Pull on the charges in a sheet a single atom thick and they shift a little, so that each patch of the sheet becomes a weak dipole. How easily this happens is a property of the sheet itself: the dipole moment per area divided by the field along the sheet that causes it. In Gaussian units this ratio, $\alpha$, is a length. It isn't on any axis below, but you can get it with one reading and one division.

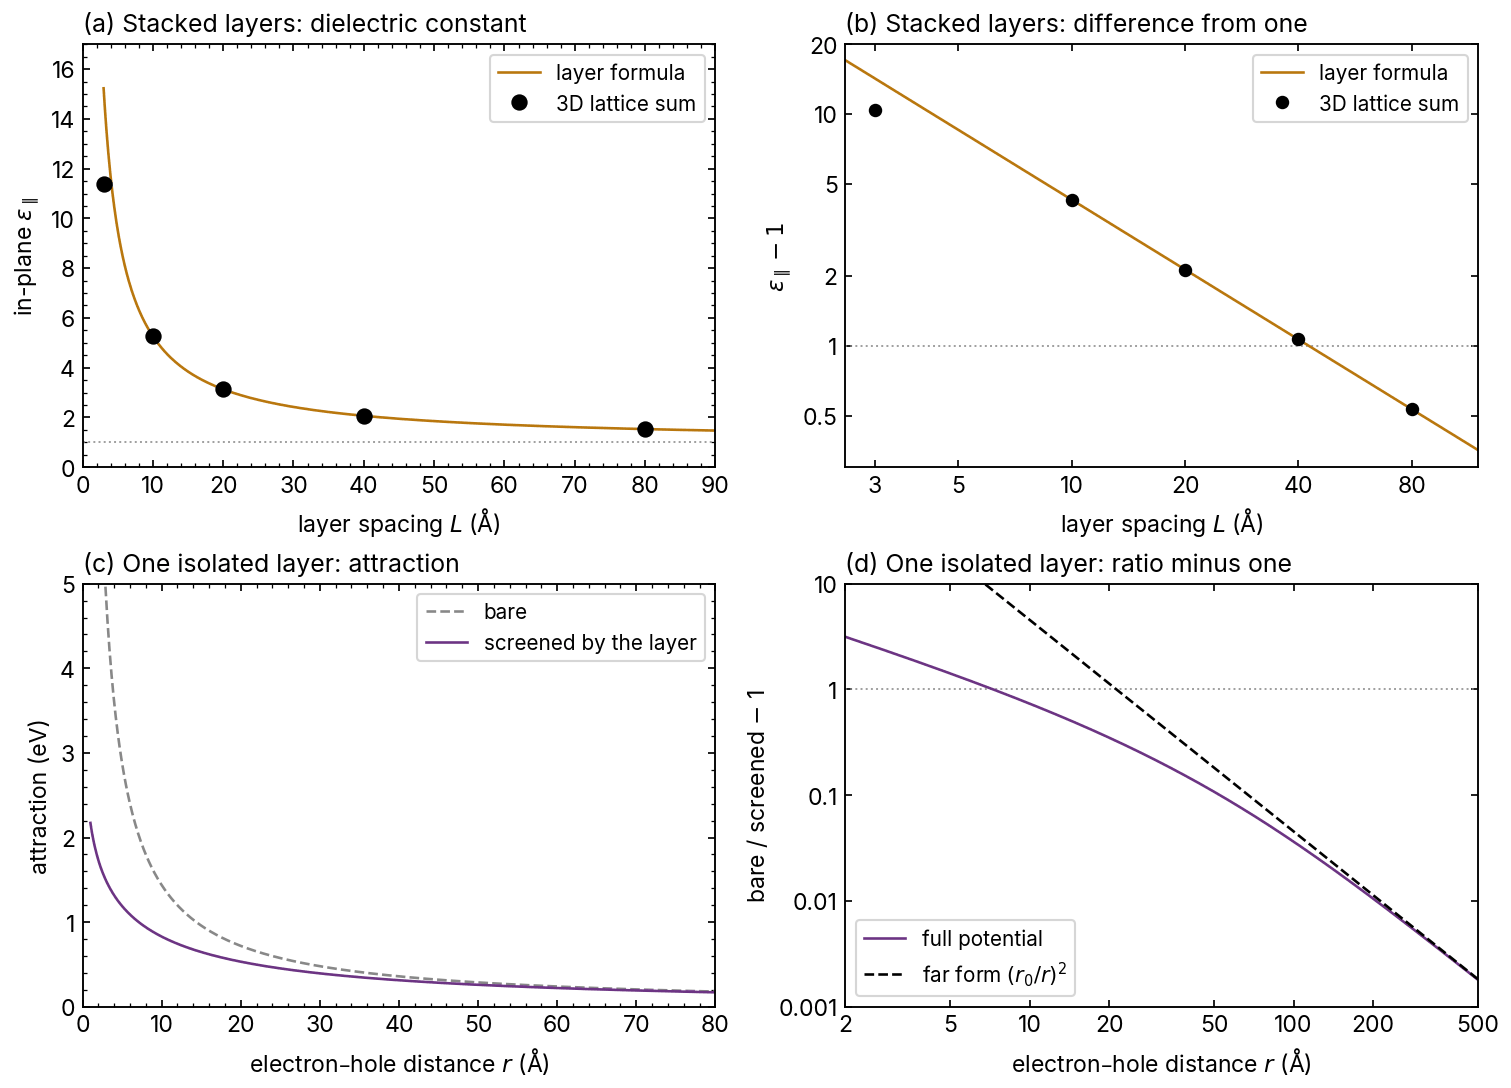

The sheet here is a model, not a real material: a square grid of polarizable points 3 Å apart, in a steady field. The upper panels show a stack of such sheets. Each time the spacing $L$ doubles from 10 Å onwards, the black points in panel (b) drop by half. The sheets respond as before, but their dipoles are shared out over twice the volume. So the height in (b) is $4\pi\alpha/L$, and it equals one when $L=4\pi\alpha$.

Find where the orange line crosses the dotted one, just to the right of the point at 40 Å. Divide that spacing by $4\pi\approx12.6$. You should get a length slightly greater than the distance between neighbouring grid points.

Don't use the leftmost point for this. Its height of about 10.4 at 3 Å would give $10.4\times3/12.6\approx2.5$ Å, which is too small. Sheets packed that closely feel the grain of each other's atomic-scale fields, which here weakens their response.

Panel (d), for one sheet alone in empty space, lets you check your reading. It shows by what fraction the bare attraction between an electron and a hole exceeds the attraction that the sheet lets through. For charges far apart, this excess approaches $(r_0/r)^2$, with $r_0=2\pi\alpha$. The dashed line should therefore cross the dotted one at exactly half the spacing you read in (b), and it does. Both lines are drawn from the response calculated for a single sheet. What tests that response in the stack is the black points: they come from adding up dipole fields throughout it, and from 10 Å onwards they fall on the orange line.

The same panel also shows what $r_0$ is not. The attraction is cut to half its bare strength where the *purple* curve meets the dotted line, and that happens at only about a third of $r_0$. This distance is little more than two grid spacings, so treating the sheet as smooth is already a strain there. Farther out, the purple curve keeps falling, because more and more of the field between the charges runs through the empty space above and below, where there is nothing to weaken it.

One length thus sets both the stack's response and the reach of a lone sheet's screening. A single dielectric constant couldn't do that: in the stack it changes with the spacing, and in the lone sheet the weakening changes with distance.